# Which forbidden reflections does resonant X-ray scattering allow, and what happens in Cu₂O?

**Question**

For a $2_1$ screw axis along $z$ I can show that the reflections $00l$ with odd $l$ vanish, because the two halves of the cell scatter with opposite phases. Near an absorption edge the atomic factor becomes a tensor. I have read that these reflections then return, with no $\sigma\to\sigma'$ intensity and with a $\sigma\to\pi'$ amplitude proportional to $\cos\theta$ times a first harmonic of the azimuth. I have also read that cubic sites give no such signal.

What is the smallest model in which I can see all this by hand? And what does it imply for the odd $00l$ reflections of Cu₂O? That crystal is cubic, so should I expect the $2_1$ pattern, or nothing at all?

**Answer**

Neither. The $2_1$ pattern follows from two atoms, each with one s level and three p levels. Four of the same atoms in the cuprite arrangement give a different pattern, a second harmonic, because the screw axis along a cube edge is a $4_2$. The signal exists because the copper *sites* are not cubic, although the crystal is.

## Premises and conventions

Take single (kinematic) scattering from atoms fixed at their sites, electric dipole transitions in both absorption and emission, and no magnetism. Each atom has a symmetric $3\times3$ scattering tensor $f_j$, in units of the Thomson amplitude of one electron. Waves vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, and $\mathbf Q=\mathbf k-\mathbf k'$ is the incident minus the scattered wave vector. For real polarisation vectors $\mathbf e$ (incident) and $\mathbf e'$ (scattered), the structure factor and the amplitude per cell are

$$F(\mathbf Q)=\sum_j f_j\,e^{i\mathbf Q\cdot\mathbf r_j},\qquad A=\mathbf e'^{\,T}F\,\mathbf e. \tag{1}$$

Intensity will mean $|A|^2$. Both models have a simple cubic lattice of translations with edge $a$. The reflection $00l$ has $\mathbf Q=(2\pi l/a)\,\hat{\mathbf z}$, and its Bragg angle at wavelength $\lambda$ obeys $\sin\theta=l\lambda/2a$.

The azimuth $\psi$ is the angle from the $x$ axis to the direction $\mathbf u=(\cos\psi,\sin\psi,0)$ in the scattering plane. The incident beam runs along $\cos\theta\,\mathbf u+\sin\theta\,\hat{\mathbf z}$ and the scattered beam along $\cos\theta\,\mathbf u-\sin\theta\,\hat{\mathbf z}$. The polarisation vectors are

$$\boldsymbol\sigma=\boldsymbol\sigma'=(-\sin\psi,\cos\psi,0),\qquad \boldsymbol\pi=\cos\theta\,\hat{\mathbf z}-\sin\theta\,\mathbf u,\qquad \boldsymbol\pi'=\cos\theta\,\hat{\mathbf z}+\sin\theta\,\mathbf u. \tag{2}$$

## One atom

Give the atom a filled s core level at zero energy and three empty levels $p_x,p_y,p_z$. An axial field along the unit vector $\mathbf n$ puts the p orbital along $\mathbf n$ at $E_0+\delta/2$ and the other two at $E_0-\delta/2$:

$$H=\left(E_0-\tfrac{\delta}{2}\right)\mathbb 1+\delta\,\mathbf n\mathbf n^T .$$

The dipole operator along $x$ connects s to $p_x$, and likewise for $y$ and $z$, with equal matrix elements. The resonant term of second-order perturbation theory is therefore proportional to the resolvent of $H$. At photon energy $E$, take

$$f=f_0\,\mathbb 1+S\left[\left(E+\tfrac{i\Gamma}{2}\right)\mathbb 1-H\right]^{-1},$$

where $f_0$ is a scalar nonresonant part, $\Gamma$ is the full width of the excited levels, and $S$ is a constant positive strength with the dimension of energy.

Since $\mathbf n\mathbf n^T$ is a projector, the inverse can be taken separately along and across $\mathbf n$. With the detuning $\varepsilon=E-E_0$,

$$f=f_\perp\mathbb 1+\Delta\,\mathbf n\mathbf n^T,\qquad f_\perp=f_0+\frac{S}{\varepsilon+\delta/2+i\Gamma/2},\qquad \Delta=\frac{S\,\delta}{(\varepsilon+i\Gamma/2)^2-\delta^2/4}. \tag{3}$$

The anisotropy $\Delta$ is the difference between the two resonances. Its squared modulus is

$$|\Delta|^2=\frac{S^2\delta^2}{\left[\varepsilon^2-(\delta^2-\Gamma^2)/4\right]^2+\Gamma^2\delta^2/4}. \tag{4}$$

It vanishes for $\delta=0$ and falls as $\varepsilon^{-4}$ at large detuning. For $|\delta|>\Gamma$ it has two maxima, at $\varepsilon=\pm\frac12\sqrt{\delta^2-\Gamma^2}$, where $|\Delta|=2S/\Gamma$. At $\varepsilon=0$ the anisotropy is real, $\Delta=-4S\delta/(\delta^2+\Gamma^2)$.

## Two atoms related by a $2_1$ screw

The screw shifts every atom by half a period along $z$, so the cell needs at least two atoms. Put the first at the origin and the second at $(0,0,a/2)$, with axes related by a half turn about $z$:

$$\mathbf n_\pm=(\pm\sin\beta\cos\varphi,\ \pm\sin\beta\sin\varphi,\ \cos\beta).$$

For odd $l$ their phases in (1) are $+1$ and $-1$. The isotropic parts cancel, and so does every element of $\mathbf n\mathbf n^T$ that the half turn leaves unchanged. What remains is

$$F=\Delta\left(\mathbf n_+\mathbf n_+^T-\mathbf n_-\mathbf n_-^T\right)=\Delta\sin2\beta\begin{pmatrix}0&0&\cos\varphi\\0&0&\sin\varphi\\ \cos\varphi&\sin\varphi&0\end{pmatrix}. \tag{5}$$

Inserting the vectors (2) gives

$$A_{\sigma\to\sigma'}=A_{\pi\to\pi'}=0,\qquad A_{\sigma\to\pi'}=A_{\pi\to\sigma'}=\Delta\sin2\beta\,\cos\theta\,\sin(\varphi-\psi). \tag{6}$$

This is the pattern you quote. The tensor (5) turns an electric field in the $xy$ plane into a dipole along $z$. That dipole has no projection on $\boldsymbol\sigma'$, and its projection on $\boldsymbol\pi'$ carries the factor $\cos\theta$.

The intensity has the energy dependence (4), so the reflection fades away from the resonance. It also vanishes if $\mathbf n_+$ is parallel or perpendicular to $z$. The half turn then sends the axis into plus or minus itself, and the two atoms have the same tensor.

## The general statement

Let $\{R|\mathbf v\}$, acting as $\mathbf r\to R\mathbf r+\mathbf v$, be a symmetry of any crystal that meets the premises. If the atom at $\mathbf r_j$ has the tensor $f_j$, the atom at $R\mathbf r_j+\mathbf v$ has $Rf_jR^T$. At a reciprocal lattice vector, summing (1) over the image atoms gives the same $F$, so

$$F(\mathbf Q)=\sum_j Rf_jR^T e^{i\mathbf Q\cdot(R\mathbf r_j+\mathbf v)}=e^{i\mathbf Q\cdot\mathbf v}\,R\,F(R^T\mathbf Q)\,R^T .$$

If $R$ leaves $\mathbf Q$ unchanged, this constrains a single reflection:

$$F=e^{i\mathbf Q\cdot\mathbf v}\,R\,F\,R^T . \tag{7}$$

For scalar atomic factors $R$ drops out, and a phase different from 1 forces $F=0$. That is the extinction you derived. For tensors, the rotation can compensate the phase.

Each operation in the table has $v_z=a/2$, so for odd $l$ equation (7) reads $F=-RFR^T$. Solving it element by element for symmetric $F$ gives:

| Operation | $R$ sends $(x,y,z)$ to | Elements that may be nonzero |
|---|---|---|
| $2_1$ screw along $z$ | $(-x,-y,z)$ | $F_{xz}$, $F_{yz}$ |
| $4_2$ screw along $z$ | $(-y,x,z)$ | $F_{xy}$, $F_{xx}=-F_{yy}$ |
| glide plane normal to $x$ | $(-x,y,z)$ | $F_{xy}$, $F_{xz}$ |

For any crystal with a $2_1$ axis along $z$, the first row and (2) give $A_{\sigma\to\sigma'}=A_{\pi\to\pi'}=0$ and

$$A_{\sigma\to\pi'}=A_{\pi\to\sigma'}=\cos\theta\,\left(F_{yz}\cos\psi-F_{xz}\sin\psi\right). \tag{8}$$

The two-atom result (6) is of this form and supplies values for both elements. It is special in one respect: its two elements share the complex factor $\Delta$, so the intensity passes through zero twice per turn. Symmetry does not require a common phase. For example, $F_{yz}=iF_{xz}$ satisfies (7) and gives an intensity independent of $\psi$.

## Four atoms in the cuprite arrangement

As a model of Cu₂O, put two oxygen atoms with a scalar factor $f_{\rm O}$ at $(\frac14,\frac14,\frac14)$ and $(\frac34,\frac34,\frac34)$, in units of $a$. Put four copper atoms of the type (3) at the positions below. Each lies midway between two oxygen atoms, and its axis $\mathbf n$ is that O–Cu–O line.

| Site | Position | $\sqrt3\,\mathbf n$ | Signs of $n_xn_y,\ n_xn_z,\ n_yn_z$ | Phase for odd $l$ |
|---|---|---|---|---|
| 1 | $(0,0,0)$ | $(1,1,1)$ | $+,+,+$ | $+1$ |
| 2 | $(\frac12,\frac12,0)$ | $(-1,-1,1)$ | $+,-,-$ | $+1$ |
| 3 | $(\frac12,0,\frac12)$ | $(-1,1,-1)$ | $-,+,-$ | $-1$ |
| 4 | $(0,\frac12,\frac12)$ | $(1,-1,-1)$ | $-,-,+$ | $-1$ |

The oxygen phases $e^{i\pi l/2}$ and $e^{3i\pi l/2}$ cancel for odd $l$. The diagonal copper elements all equal $f_\perp+\Delta/3$ and cancel too. Each off-diagonal element is $\pm\Delta/3$. Multiplying the signs by the phases, the $xz$ and $yz$ elements sum to zero, while the four $xy$ elements add:

$$F=F_c\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix},\qquad F_c=\frac43\,\Delta. \tag{9}$$

With (2), the amplitudes are

$$\begin{aligned}A_{\sigma\to\sigma'}&=-F_c\sin2\psi, & A_{\sigma\to\pi'}&=F_c\sin\theta\cos2\psi,\\ A_{\pi\to\sigma'}&=-F_c\sin\theta\cos2\psi, & A_{\pi\to\pi'}&=-F_c\sin^2\theta\,\sin2\psi.\end{aligned} \tag{10}$$

Now compare with (7), taking $\mathbf v=a\,(0,\frac12,\frac12)$. The quarter turn followed by $\mathbf v$ permutes the copper sites as $1\to4\to2\to3\to1$, so it is a $4_2$ screw. The reflection $x\to-x$ followed by $\mathbf v$ exchanges $1\leftrightarrow4$ and $2\leftrightarrow3$, so it is a glide. Both operations exchange the oxygen atoms and carry each copper axis into the axis of the image site.

The second and third rows of the symmetry table therefore apply together, and their one common element is $F_{xy}$. Under the stated premises, the matrix in (9) and the angular dependence (10) thus hold for any atomic tensors compatible with the cuprite structure. The four-level atom adds the value of $F_c$ and its spectrum. A $2_1$ axis along $z$ would force $F_{xy}=0$, so (9) also shows that this structure has none.

The change of harmonic can be read directly from (7). Advancing $\psi$ by the screw's rotation angle applies $R$ to both polarisation vectors, which for odd $l$ reverses the sign of $A$. Being bilinear in these vectors, $A$ contains harmonics of $\psi$ up to the second. A sign change after a half turn selects the first harmonic, and a sign change after a quarter turn selects the second.

## Cubic sites and cubic crystals

Every cubic point group contains three perpendicular twofold axes and a threefold axis that permutes them. At a site with this symmetry, the twofold axes remove the off-diagonal elements of $f$, and the threefold axis makes the diagonal elements equal. A set of equivalent cubic sites therefore contributes a multiple of $\mathbb 1$ to $F$. Equation (7) holds for each such set separately and makes that contribution zero whenever $e^{i\mathbf Q\cdot\mathbf v}\neq1$. So cubic sites give no dipole–dipole signal at a reflection forbidden by a screw or glide.

The oxygen sites are of this kind. The point $(\frac14,\frac14,\frac14)$ is fixed by the cyclic permutation of $x,y,z$ and by the half turn $(x,y,z)\to(\frac12-x,\frac12-y,z)$. Both are symmetries of the structure, and together they generate the required axes, so the scalar $f_{\rm O}$ is forced by symmetry.

Each copper site singles out one body diagonal. The cubic symmetry of the crystal appears in the sum over the four sites, $\sum_j\mathbf n_j\mathbf n_j^T=\frac43\mathbb 1$, which makes forward scattering isotropic. An odd $00l$ reflection takes the difference between the two copper layers instead, and the anisotropy survives in that difference.

## Numbers

Use the compiled lattice constant of Cu₂O, $a$ = 4.27014 Å (Rimmer 2014), for both models. Assume a resonance at $E_0$ = 9000 eV, a splitting $\delta$ = 4 eV, a width $\Gamma$ = 2 eV and a strength $S$ = 1 eV. For the two-atom cell assume a tilt $\beta$ = 45°. The results below belong to these model parameters.

By (4), the forbidden intensity peaks at detunings of ±1.73 eV, where $|\Delta|$ = 1. At $E=E_0$ the wavelength is 1.378 Å, the anisotropy is $\Delta$ = −0.800, and $F_c$ = −1.07. The condition $\sin\theta\le1$ admits the odd orders $l=1,3,5$.

The table gives each intensity at $E=E_0$ at its maximum over $\psi$. The three intensity columns are $\lvert\Delta\rvert^2\sin^22\beta\cos^2\theta$, $\lvert F_c\rvert^2$ and $\lvert F_c\rvert^2\sin^2\theta$. The two-atom $\sigma\to\sigma'$ intensity is zero.

| $l$ | $\theta$ (degrees) | Two atoms, $\sigma\to\pi'$ | Cuprite, $\sigma\to\sigma'$ | Cuprite, $\sigma\to\pi'$ |
|---|---|---|---|---|
| 1 | 9.28 | 0.623 | 1.14 | 0.0296 |
| 3 | 28.9 | 0.490 | 1.14 | 0.266 |
| 5 | 53.8 | 0.224 | 1.14 | 0.740 |

The $\sigma\to\pi'$ intensity falls with $l$ for the $2_1$ screw and rises with $l$ for cuprite. For incident $\sigma$ polarisation, adding both outgoing channels in (10) gives

$$I_\sigma(\psi)=|F_c|^2\left(\sin^22\psi+\sin^2\theta\,\cos^22\psi\right).$$

This has four maxima per turn, against two for the two-atom model. Its minima occur when the scattering plane contains the $x$ or $y$ axis. The ratio of minimum to maximum is $\sin^2\theta$, independent of $S$, $\delta$ and $\Gamma$, and equals 0.0260, 0.234 and 0.650 for $l=1$, $3$ and $5$.

The azimuth $\psi$ runs through a full turn in the plot, which shows $I_\sigma$ for both models at $l=5$ and $E=E_0$, with $\beta$ = 45° and $\varphi=0$ for the two-atom cell. The two-atom intensity has two maxima of 0.224 and vanishes between them. The cuprite intensity has four maxima of 1.14 and never falls below 0.740, because its $\sigma\to\pi'$ channel is strongest where its $\sigma\to\sigma'$ channel vanishes.

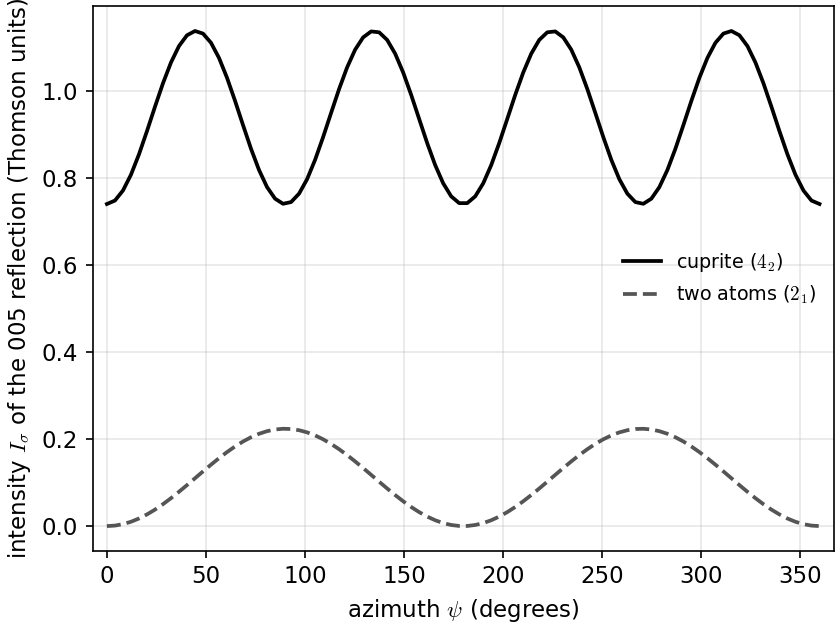

